Dear colleague,

The bridge functions of the Percus–Yevick, Martynov–Sarkisov and Verlet closures all begin with $-\gamma^2/2$, and the domain of each ends at a negative value of $\gamma$ that also fixes the radius of convergence of its series. I derive both facts from one differential equation, which covers the Ballone–Pastore–Galli–Gazzillo closure too. I then show what a renormalised $\gamma$ does to these limits and evaluate the result for a Lennard-Jones model of nitrogen.

## Premises and conventions

Take a classical, homogeneous, isotropic fluid of one component, with number density $\rho$, temperature $T$ and $\beta=1/k_BT$. Its particles interact through a pair potential $u(r)$ that is finite for $r>0$ and whose Mayer function $f=e^{-\beta u}-1$ is integrable over space. Let $g(r)$ be the radial distribution function and $h=g-1$. The Ornstein–Zernike equation defines the direct correlation function $c$:

$$h=c+\rho\,c\otimes h,\qquad (c\otimes h)(r)=\int c(|\mathbf r-\mathbf r'|)\,h(r')\,d^3r'. \tag{1}$$

The indirect correlation function is the difference

$$\gamma=h-c=\rho\,c\otimes h, \tag{2}$$

and the bridge function $B$ is defined by

$$g=\exp(-\beta u+\gamma+B). \tag{3}$$

With this sign convention a negative $B$ lowers $g$ at fixed $\gamma$. Both $\gamma$ and $B$ are pure numbers.

A *local closure* is the premise that $B$ at the distance $r$ is a fixed function of $\gamma$ at that same distance. Equations (1) and (3) then become two equations for the two unknown functions $h$ and $c$. For a given function $B(\gamma)$ I write

$$Y(\gamma)=\exp[\gamma+B(\gamma)],\qquad g=e^{-\beta u}\,Y(\gamma). \tag{4}$$

Logarithms and non-integer powers mean their principal values. By the *domain* of a closure I mean the largest interval containing $\gamma=0$ on which $B(\gamma)$ is real and finite. On that interval $Y$ is positive, and so is $g$.

## From your structure factor to γ

You can obtain the argument of the closure from a structure factor without choosing any closure. Let a hat denote the Fourier transform, $\hat h(k)=\int h(r)e^{-i\mathbf k\cdot\mathbf r}d^3r$, and let $S(k)=1+\rho\hat h(k)$. Assume that the transforms exist, that $S>0$, and that the integral in (6) converges at $r=0$.

The convolution theorem turns (1) into $\hat h=\hat c+\rho\hat c\hat h$, so that $\hat c=\hat h/S$. Subtracting this from $\hat h=(S-1)/\rho$ gives

$$\hat\gamma=\hat h\left(1-\frac1S\right)=\frac{(S-1)^2}{\rho S}. \tag{5}$$

Inverting the transform and integrating over the directions of $\mathbf k$, we get

$$\gamma(r)=\frac{1}{2\pi^2\rho}\int_0^\infty k^2\,\frac{[S(k)-1]^2}{S(k)}\,\frac{\sin kr}{kr}\,dk. \tag{6}$$

The factor multiplying $\sin kr/kr$ is non-negative, and $|\sin kr/kr|\le1$. Hence

$$|\gamma(r)|\le\gamma(0). \tag{7}$$

A non-negative transform does not make $\gamma(r)$ itself non-negative. For any length $\ell$, the transform $\hat\gamma=\ell^5k^2e^{-k^2\ell^2}$ belongs to

$$\gamma(r)=\frac{6-r^2/\ell^2}{32\pi^{3/2}}\,e^{-r^2/4\ell^2},$$

which is negative for $r>\sqrt6\,\ell$. Multiplying it by a large positive constant makes the minimum as deep as you like. We must therefore examine each closure for both signs of its argument.

## The five closures

The **hypernetted-chain** closure (HNC) sets $B=0$, so that $Y=e^\gamma$.

The **Percus–Yevick** closure (PY) is the premise $c=g\,(1-e^{\beta u})$. By (2), $g-c=1+\gamma$, while the premise gives $g-c=g\,e^{\beta u}=Y$. Thus $Y=1+\gamma$, and taking the logarithm in (4) yields

$$B_{\rm PY}=\ln(1+\gamma)-\gamma. \tag{8}$$

The **Martynov–Sarkisov** closure (MS) is the premise $B=-\omega^2/2$, where $\omega=\ln Y=\gamma+B$. Eliminating $B$ leaves the quadratic equation $\omega^2+2\omega-2\gamma=0$, with roots $\omega=-1\pm\sqrt{1+2\gamma}$. We require $Y=1$ at $\gamma=0$, so that $g$ tends to 1 where $u$ and $\gamma$ both vanish. This selects the upper sign, and

$$B_{\rm MS}=\sqrt{1+2\gamma}-1-\gamma. \tag{9}$$

The **Verlet** closure (V) is the rational function

$$B_{\rm V}=-\frac{\gamma^2}{2(1+\alpha\gamma)}, \tag{10}$$

in which I take $\alpha$ to be a positive constant.

The **Ballone–Pastore–Galli–Gazzillo** closure (BPGG) is

$$B_{\rm BPGG}=(1+s\gamma)^{1/s}-1-\gamma, \tag{11}$$

in which I take $s$ to be a constant with $s\ge1$. At $s=1$ the right side is $(1+\gamma)-1-\gamma=0$, which is HNC. At $s=2$ it is (9), which is MS. Both reductions are identities in $\gamma$, so they hold to every order of the expansion.

## One differential equation for all of them

Each of these bridge functions vanishes at $\gamma=0$. Their first derivatives are

$$B_{\rm PY}'=\frac1{1+\gamma}-1,\qquad B_{\rm V}'=\frac1{2\alpha}\left[\frac1{(1+\alpha\gamma)^2}-1\right],$$

$$B_{\rm BPGG}'=(1+s\gamma)^{1/s-1}-1,$$

with MS contained in the last as $s=2$. These also vanish at $\gamma=0$. Each is a constant plus a power of a linear function, so a second differentiation leaves a pure power. Every closure on the list therefore solves

$$B''(\gamma)=-\frac{A}{(1+\kappa\gamma)^{p}},\qquad B(0)=B'(0)=0, \tag{12}$$

with the following constants.

| Closure | $A$ | $\kappa$ | $p$ |
|---|---|---|---|
| PY | $1$ | $1$ | $2$ |
| MS | $1$ | $2$ | $3/2$ |
| Verlet | $1$ | $\alpha$ | $3$ |
| BPGG | $s-1$ | $s$ | $2-1/s$ |

HNC is the case $A=0$, for which $B$ vanishes on the whole real line. In the statements about signs, convergence and edges that follow I take $A>0$, which for BPGG means $s>1$. Every row then has $\kappa>0$ and $1<p\le3$.

Integrate (12) twice from zero and scale the integration variable by $\gamma$. For $1+\kappa\gamma>0$ this gives

$$B(\gamma)=-A\gamma^2\int_0^1\frac{1-t}{(1+\kappa\gamma t)^p}\,dt. \tag{13}$$

The integrand is positive for $t<1$, so $B<0$ whenever $\gamma\ne0$. At equal $\gamma$, each of these closures thus gives a smaller $g$ than HNC does. If your $g$, the potential $u$ and the $\gamma$ from (6) yield a positive $B$ through (3) at some distance, no admissible choice of $\alpha$ or $s$ can reproduce that value within the domain.

## The expansion in small γ

For $|\kappa\gamma|<1$ the binomial series reads

$$(1+\kappa\gamma)^{-p}=\sum_{n=0}^\infty\frac{(p)_n}{n!}(-\kappa\gamma)^n,$$

where $(p)_n=p(p+1)\cdots(p+n-1)$ and $(p)_0=1$. A power series may be integrated term by term inside its radius of convergence. Two integrations turn $\gamma^n$ into $\gamma^{n+2}/[(n+1)(n+2)]$, and the initial conditions in (12) remove both constants of integration. Hence

$$B=\sum_{n=0}^\infty t_n,\qquad t_n=-A\,\frac{(p)_n(-\kappa)^n}{(n+2)!}\,\gamma^{n+2}. \tag{14}$$

The first three terms are

$$B=-\frac A2\gamma^2+\frac{Ap\kappa}{6}\gamma^3-\frac{Ap(p+1)\kappa^2}{24}\gamma^4+\dots \tag{15}$$

Now insert the rows of the table. For BPGG we use $p\kappa=2s-1$ and $(p+1)\kappa=3s-1$. The results are

$$B_{\rm PY}=-\frac{\gamma^2}{2}+\frac{\gamma^3}{3}-\frac{\gamma^4}{4}+\dots,$$

$$B_{\rm MS}=-\frac{\gamma^2}{2}+\frac{\gamma^3}{2}-\frac{5\gamma^4}{8}+\dots,$$

$$B_{\rm V}=-\frac{\gamma^2}{2}+\frac{\alpha\gamma^3}{2}-\frac{\alpha^2\gamma^4}{2}+\dots,$$

$$B_{\rm BPGG}=-(s-1)\left[\frac{\gamma^2}{2}-\frac{2s-1}{6}\gamma^3+\frac{(2s-1)(3s-1)}{24}\gamma^4-\dots\right].$$

PY, MS and Verlet share the quadratic term because all three have $A=1$. The two adjustable constants act at different orders: $s$ changes the quadratic coefficient, which equals $-1/2$ at $s=2$ and at no other value, whereas $\alpha$ first enters the cubic one.

Equating cubic coefficients shows that the Verlet closure matches PY through third order at $\alpha=2/3$ and matches MS through third order at $\alpha=1$. Subtracting the quartic terms gives what is left:

$$B_{\rm V}\big|_{\alpha=2/3}-B_{\rm PY}=\frac{\gamma^4}{36}+O(\gamma^5),\qquad B_{\rm V}\big|_{\alpha=1}-B_{\rm MS}=\frac{\gamma^4}{8}+O(\gamma^5).$$

## Convergence and the error of truncation

By (14), successive terms have the ratio

$$\frac{t_{n+1}}{t_n}=-\kappa\gamma\,\frac{p+n}{n+3}. \tag{16}$$

Its magnitude tends to $\kappa|\gamma|$ as $n$ grows. By the ratio test the series converges for $|\gamma|<1/\kappa$ and diverges for $|\gamma|>1/\kappa$. The expansion parameter is therefore $\kappa\gamma$, and the MS series has half the radius of the PY series. Combining this with (7), we find that $\gamma(0)<1/\kappa$ is sufficient for convergence at every distance.

Let $R=B-t_0-t_1$ be the error made by stopping after the cubic term. Two further derivatives of (12) and Taylor's theorem with the Lagrange remainder give

$$R=\frac{t_2}{(1+\kappa\xi)^{p+2}}, \tag{17}$$

for some $\xi$ between $0$ and $\gamma$, provided that $1+\kappa\gamma>0$. Since $t_2$ is negative for either sign of $\gamma$, the cubic polynomial lies above the full function. For positive $\gamma$ the denominator in (17) exceeds 1, so $|R|<|t_2|$, even beyond the radius of convergence.

For $-1/\kappa<\gamma<0$ the ratio (16) is positive, so all terms have the same sign and none cancels another. Because $p\le3$, that ratio is at most $\kappa|\gamma|$. Comparing the tail with a geometric series yields

$$|t_2|<|R|\le\frac{|t_2|}{1-\kappa|\gamma|}. \tag{18}$$

The upper bound is an equality for the Verlet closure, where $p=3$ makes the series geometric.

## The domains

The right side of (12) is smooth for $\gamma>-1/\kappa$, so each closure is real and finite on that whole half-line. A positive $\gamma$ larger than $1/\kappa$ makes the series diverge but leaves the closed form intact. The point $\gamma=-1/\kappa$ is singular, and the closed forms tell us what happens there.

**PY.** As $\gamma$ falls to $-1$, the logarithm in (8) sends $B$ to $-\infty$ and $Y$ to zero. The relation $Y=1+\gamma$ can be written down for $\gamma<-1$, but it then gives a negative $g$, to which no real $B$ corresponds.

**Verlet.** As $\gamma$ falls to $-1/\alpha$, the denominator in (10) tends to zero from above, so again $B\to-\infty$ and $Y\to0$. On the other side of this pole the formula is real and positive, and it tends to $+\infty$ as the pole is approached. That branch is disconnected from $\gamma=0$ and lies outside the domain.

**MS and BPGG.** At $\gamma=-1/s$ the power in (11) vanishes, and $B$ takes the finite value $1/s-1$. For smaller $\gamma$ the base is negative, and its principal power has the phase $\pi/s$. This phase lies strictly between $0$ and $\pi$, so $B$ is not real. For MS the discriminant of the quadratic equation for $\omega$ is then negative, and the other root is not real either.

| Closure | Domain | Radius of the series | Lower edge |
|---|---|---|---|
| HNC | all real $\gamma$ | infinite | none |
| PY | $\gamma>-1$ | $1$ | logarithmic divergence |
| MS | $\gamma\ge-1/2$ | $1/2$ | branch point, $B=-1/2$ |
| Verlet | $\gamma>-1/\alpha$ | $1/\alpha$ | simple pole |
| BPGG, $s>1$ | $\gamma\ge-1/s$ | $1/s$ | branch point, $B=1/s-1$ |

The branch point has two consequences for comparing MS or BPGG with your data. First, $\ln Y=(1+s\gamma)^{1/s}-1$ is at least $-1$ on the domain, so

$$Y\ge e^{-1}. \tag{19}$$

Second, a small error $\delta\gamma$ at fixed $u$ changes $g$, to first order, by

$$\frac{\delta g}{g}=(1+B')\,\delta\gamma=(1+s\gamma)^{1/s-1}\,\delta\gamma. \tag{20}$$

The exponent is negative, so the amplification of the error grows without bound as the edge is approached, although $B$ stays finite.

## What the coefficients mean at low density

Insert (15) into (4) and expand the exponential. The coefficient of $\gamma^2$ collects $1/2$ and $-A/2$; that of $\gamma^3$ collects $1/6$, $-A/2$ and $Ap\kappa/6$. Thus

$$Y=1+\gamma+\frac{1-A}{2}\gamma^2+\frac{1-3A+Ap\kappa}{6}\gamma^3+\dots \tag{21}$$

Call the coefficient of $\gamma^m$ in this series $Y_m$. For PY, MS and Verlet $Y_2$ vanishes, and $Y_3$ equals $0$, $1/6$ and $(3\alpha-2)/6$ respectively.

Assume now that $h$ and $c$ have expansions in powers of $\rho$ that may be convolved term by term. At zero density (2) gives $\gamma=0$, and (4) then gives $h=c=f$. Putting this back into (2), we obtain $\gamma=\rho\,f\otimes f+O(\rho^2)$.

The argument repeats at each order. Because (2) carries a factor $\rho$, knowing $h$ and $c$ through order $\rho^m$ fixes $\gamma$ through order $\rho^{m+1}$. Because $\gamma$ starts at order $\rho$, the relations $h=(1+f)Y-1$ and $c=h-\gamma$ involve no coefficient beyond $Y_m$ through order $\rho^m$. By induction, two closures that share $Y_1,\dots,Y_m$ give the same $g$ through order $\rho^m$ and the same $\gamma$ through order $\rho^{m+1}$. Their first difference in $g$ comes from the difference $\Delta Y_{m+1}$ of the next coefficient:

$$\Delta g=e^{-\beta u}\,\Delta Y_{m+1}\,(\rho\,f\otimes f)^{m+1}+O(\rho^{m+2}). \tag{22}$$

All five closures therefore agree through first order in the density, and PY, MS and Verlet agree through second order. To tell these three apart in a dilute gas you must resolve the third-order term of $g$. For MS minus PY that term is $e^{-\beta u}(\rho\,f\otimes f)^3/6$.

## The renormalised γ

Take the Lennard-Jones potential

$$u(r)=4\varepsilon\left[\left(\frac\sigma r\right)^{12}-\left(\frac\sigma r\right)^{6}\right], \tag{23}$$

whose derivative vanishes at $r_m=2^{1/6}\sigma$, where $u=-\varepsilon$. I split it as $u=u_0+u_1$ by the Weeks–Chandler–Andersen rule: $u_1=-\varepsilon$ for $r<r_m$ and $u_1=u$ for $r\ge r_m$. The attractive part $u_1$ is then negative at every finite distance, and the repulsive part $u_0$ vanishes for $r\ge r_m$.

Define the renormalised function

$$\gamma^*=\gamma-\beta u_1, \tag{24}$$

and adopt the new premise that the bridge function is $B(\gamma^*)$, with the same functional forms as before. Equations (1) and (2) are unchanged. Since $-\beta u+\gamma=-\beta u_0+\gamma^*$, equation (3) becomes

$$g=e^{-\beta u_0}\,Y(\gamma^*). \tag{25}$$

For HNC this is the same equation as (4). For the other closures it is a different approximation, and it depends on the chosen split. The series, the error bounds and the table of domains are properties of the functions $B$ and $Y$, so they hold with $\gamma^*$ in place of $\gamma$. Three consequences follow.

**The edge moves down.** In terms of the original $\gamma$, the condition $\gamma^*>-1/\kappa$ reads

$$\gamma(r)>-\frac1\kappa-\beta|u_1(r)|, \tag{26}$$

with equality allowed for MS and BPGG. The domain gains $\beta|u_1(r)|$, which equals $\beta\varepsilon$ inside $r_m$ and decays outside it. The interval of convergence shifts down by the same amount and keeps its width $2/\kappa$.

**The expansion controls the tail of $c$.** For $r\ge r_m$ we have $g=Y(\gamma^*)$ and $\gamma=\gamma^*+\beta u$. Substituting these into $c=g-1-\gamma$ and using (21) gives

$$c+\beta u=Y(\gamma^*)-1-\gamma^*=\frac{1-A}{2}\gamma^{*2}+Y_3\,\gamma^{*3}+\dots \tag{27}$$

Renormalised PY thus has $c=-\beta u$ throughout this region, and renormalised MS and Verlet depart from that relation no earlier than the third order in $\gamma^*$. In the same region (19) becomes $g\ge e^{-1}$. A value of $g$ below $e^{-1}$ beyond $r_m$ is therefore out of reach of renormalised MS and of renormalised BPGG with $s>1$.

**The zero-density limit changes.** As $\rho\to0$ we still have $\gamma\to0$, but now $\gamma^*\to\beta|u_1|$. Hence

$$g\to e^{-\beta u}\exp\big[B(\beta|u_1|)\big]. \tag{28}$$

By (13) the second factor is less than 1, whereas the virial expansion requires $g\to e^{-\beta u}$. With this density-independent split, the wider domain comes at the cost of the correct dilute limit, and the premise $h=c=f$ at zero density that led to (22) no longer holds.

## Numerical illustration

Model nitrogen as a single Lennard-Jones site with the assumed round parameters $\varepsilon/k_B$ = 100 K and $\sigma$ = 0.36 nm. For the closures assume $\alpha$ = 0.8 and $s$ = 1.5. Suppose that at $T$ = 80 K the transform (6) gives you the made-up reading $\gamma$ = −0.7 at $r$ = 0.54 nm. I hold this reading fixed and evaluate each closure on it, so the results belong to the model and to this reading.

The minimum of the potential lies at 0.404 nm, so our distance is beyond it and $u_0=0$. Equation (23) gives $\beta|u_1|$ = 0.400, and (24) gives $\gamma^*$ = -0.300. In the table, the two truncations come from (15) evaluated at $\gamma^*$, and $g$ comes from (25) with the full function $B(\gamma^*)$.

| Closure | Edge $-1/\kappa$ | $B(\gamma)$ | $B(\gamma^*)$ | Through $\gamma^{*2}$ | Through $\gamma^{*3}$ | $g$ |
|---|---|---|---|---|---|---|
| HNC | none | 0 | 0 | 0 | 0 | 0.741 |
| PY | $-1$ | -0.504 | -0.0565 | -0.0449 | -0.0538 | 0.700 |
| Verlet | -1.25 | -0.557 | -0.0590 | -0.0449 | -0.0556 | 0.699 |
| MS | $-1/2$ | not real | -0.0673 | -0.0449 | -0.0583 | 0.693 |
| BPGG | -0.667 | not real | -0.0286 | -0.0224 | -0.0269 | 0.720 |

The bare reading lies inside the PY and Verlet domains and outside those of MS and BPGG. The renormalised value lies inside every domain and every interval of convergence. By (26), renormalised MS stays real at this distance for readings down to -0.900.

The three closures with $A=1$ are ordered as their cubic coefficients dictate for a negative argument: MS has the lowest $B$, Verlet the next and PY the highest. Their values of $g$ span 1.1 percent, while HNC, which lacks the quadratic term, lies 5.8 percent above PY. Each cubic truncation lies above its full function, as (17) requires. For MS the error of that truncation has magnitude 0.0090, between the bounds 0.0050 and 0.0126 given by (18).

The bridge function $B$ of each closure is plotted against its argument from the MS edge at $-1/2$ upwards, for $\alpha$ = 0.8 and $s$ = 1.5, with our value $\gamma^*$ = -0.300 marked. PY, Verlet and MS share the parabola $-\gamma^2/2$ near zero and separate in opposite order on its two sides, while BPGG, with its smaller quadratic coefficient, stays closer to the HNC line $B=0$. On the left MS drops with a vertical tangent to $B=-1/2$ at its branch point, where the other closures are still inside their domains.

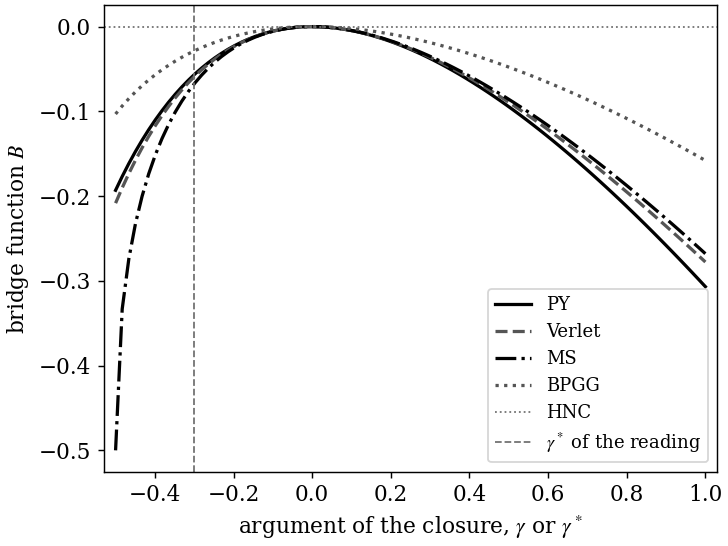

By (20), a small error in your reading of $\gamma$ appears in the renormalised MS value of $\ln g$ multiplied by 1.58. By (28), the same renormalisation that makes MS real for this reading multiplies its zero-density $g$, at this distance and temperature, by 0.943.